**Lecturer:** We want a contracted d set on oxygen for the polarisability of H₂O. Use atomic units, put O at the origin and the nuclei in the $yz$ plane, and let a static field $F$ along $z$ add $Fz$ to an electron's energy. Model the doubly occupied out-of-plane orbital, to first order in $F$, by

$$\phi=\sum_i c_i\,p_i-F\sum_i b_i\,d_i ,$$

with normalised primitives $p_i=2\alpha_i^{1/2}xG_i$ and $d_i=4\alpha_i xzG_i$, where $G_i=(2\alpha_i/\pi)^{3/4}e^{-\alpha_i r^2}$. These results of a finite-field calculation are made up for the exercise:

| $i$ | $\alpha_i$ | $c_i$ | $b_i$ |
|---|---|---|---|
| 1 | 0.30 | 0.47 | 0.60 |
| 2 | 1.20 | 0.52 | 0.28 |
| 3 | 4.80 | 0.24 | 0.058 |

Treat $\alpha_i$ and $c_i$ as fixed, and give each $b_i$ an independent relative standard error $\sigma=$ 0.03. Find how far each Gaussian moves.

**Student:** Why should it move at all, and why should d functions borrow the p exponents?

**Lecturer:** Take $g=Qe^{-\alpha r^2}$, with $Q$ a homogeneous harmonic polynomial of degree $l$. It is an eigenfunction of $-\tfrac12\nabla^2+2\alpha^2r^2$, an oscillator of frequency $2\alpha$. Completing the square,

$$2\alpha^2z^2+Fz=2\alpha^2(z+sF)^2-\frac{F^2}{8\alpha^2},\qquad s=\frac1{4\alpha^2}.$$

The state becomes $g(x,y,z+sF)$, displaced against the field, and its first-order change is $sF\,\partial_zg$. Now

$$\partial_zg=\left[-2\alpha T+\left(1-\frac{2\alpha r^2}{2l+1}\right)\partial_zQ\right]e^{-\alpha r^2},\qquad T=zQ-\frac{r^2\,\partial_zQ}{2l+1}.$$

Since $\nabla^2(zQ)=2\partial_zQ$ and $\nabla^2(r^2\partial_zQ)=2(2l+1)\partial_zQ$, $T$ is harmonic, of degree $l+1$. The change therefore consists of an $l+1$ primitive and an $l-1$ part with an extra radial factor, both with the original exponent. For $Q=x$ the second vanishes.

**Student:** But the three primitives belong to one orbital. They can't each have a private oscillator.

**Lecturer:** Then keep the displacement as our premise and leave its law open:

$$s_i=A\,(\alpha_i/\alpha_2)^{-n}.$$

The data must supply $A$ and $n$; private oscillators would require $n=2$.

**Student:** So $b_i$ is proportional to $c_i\alpha_i^{-n}$?

**Lecturer:** You have dropped a factor. Differentiation brings down $\alpha$, and the normalisation constant $N_l$ scales as $\alpha^{(2l+3)/4}$, so the normalised $l+1$ primitive carries $\alpha N_l/N_{l+1}\propto\alpha^{1/2}$. Here $\partial_zp_i=-\alpha_i^{1/2}d_i$, whence

$$b_i=c_i\,\alpha_i^{1/2}s_i\propto c_i\,\alpha_i^{1/2-n}.$$

To invert this, take logarithms:

$$y_i\equiv\ln\frac{b_i}{c_i\alpha_i^{1/2}}=\ln A-nt_i,\qquad t_i=\ln\frac{\alpha_i}{\alpha_2}.$$

Our exponents give $t_i=-L,0,L$ with $L=$ 1.386, and the data give $y_i=$ 0.846, -0.710, -2.205. To first order in the errors, $\delta y_i=\delta b_i/b_i$, so each $y_i$ has variance $\sigma^2$. Because $\sum_it_i=0$, the least-squares equations separate:

$$\ln A=\frac{y_1+y_2+y_3}{3},\qquad n=\frac{y_1-y_3}{2L}.$$

Adding variances,

$$\sigma_{\ln A}=\frac{\sigma}{\sqrt3},\qquad \sigma_n=\frac{\sigma}{\sqrt2\,L}.$$

The estimates are uncorrelated, since their coefficient vectors, proportional to $(1,1,1)$ and $(1,0,-1)$, are orthogonal.

**Student:** I get $A=$ 0.502 ± 0.009 and $n=$ 1.100 ± 0.015, which is 59 standard errors below 2. But with two parameters for three points, what tests the power law?

**Lecturer:** The remaining combination, $\kappa=y_1-2y_2+y_3$. It vanishes for any power law and has standard error $\sqrt6\,\sigma=$ 0.073. We find 0.062, within one standard error of zero. The contraction coefficients, relative to the middle one, are then

$$D_i=\frac{c_i}{c_2}\,e^{(1/2-n)t_i},$$

giving 2.08 : 1 : 0.201. The outer two have relative error $L\sigma_n=\sigma/\sqrt2$, or 2.1%.

**Student:** And how much of that error reaches the polarisability?

**Lecturer:** The pair's dipole is $\mu=-2\langle z\rangle$. Gaussian integration gives

$$S_{ij}=\langle p_i|p_j\rangle=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{\alpha_i+\alpha_j}\right)^{5/2},\qquad \langle p_j|z|d_i\rangle=\frac{\alpha_i^{1/2}S_{ij}}{\alpha_i+\alpha_j}.$$

As p and d functions are orthogonal, the squared norm $\mathcal N=\sum_{ij}c_ic_jS_{ij}$ has no first-order change. The pair's contribution $P=d\mu/dF$ at zero field is thus

$$P=\sum_iw_is_i,\qquad w_i=\frac{4c_i}{\mathcal N}\sum_j\frac{c_jS_{ij}\,\alpha_i}{\alpha_i+\alpha_j}.$$

Varying the fitted parameters gives $\delta\ln P=\delta\ln A-\bar t\,\delta n$, where $\bar t=\sum_iw_is_it_i/P=$ −0.928. Hence

$$\frac{\sigma_P}{P}=\sigma\sqrt{\frac13+\frac{\bar t^{\,2}}{2L^2}},$$

and this model orbital contributes $P=$ 1.85 ± 0.04 atomic units.

**Student:** Yet the oscillator law $s_i=1/(4\alpha_i^2)$ gives 1.73, within a tenth of that. Why not just fit the polarisability?

**Lecturer:** Because $P$ is proportional to $A$: for every $n$, some $A$ reproduces it. The oscillator law makes a different d function, with coefficients 7.23 : 1 : 0.0577, and $P$ alone cannot choose between the exponents $n$.

The displacement per unit field, $s_i=b_i/(c_i\alpha_i^{1/2})$, is plotted against $\alpha_i$ on logarithmic axes, with our fit ($A=$ 0.502, $n=$ 1.100) and the oscillator law. The two lines cross near the most diffuse primitive, which supplies 69% of the fitted $P$, so they give similar polarisabilities. The tightest primitive tells them apart: it moves about 10 times as far as a private oscillator would.

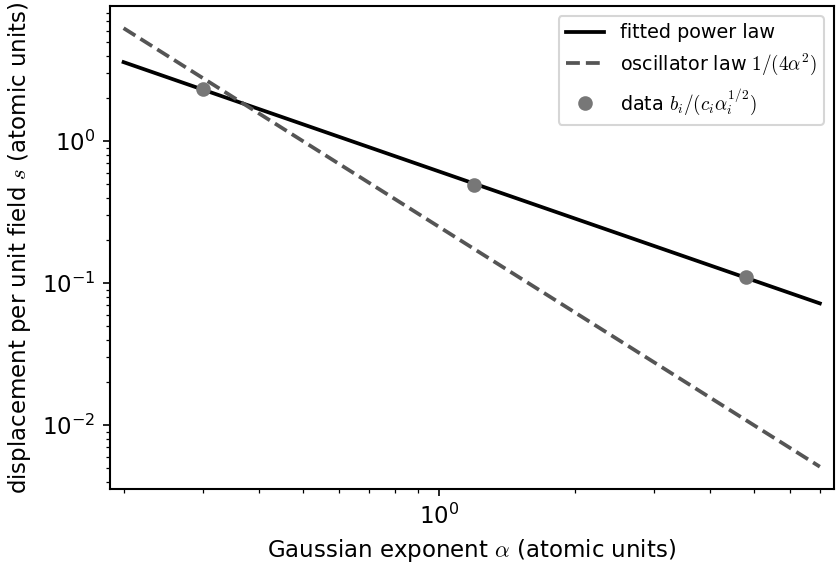

**Student:** Suppose I misrecorded the field strength. Then my errors aren't independent.

**Lecturer:** That multiplies all $b_i$ by one factor and adds one constant to all $y_i$. Both $A$ and $P$ acquire the factor, while the constant cancels from $n$ and $\kappa$. Your contracted d function is unchanged.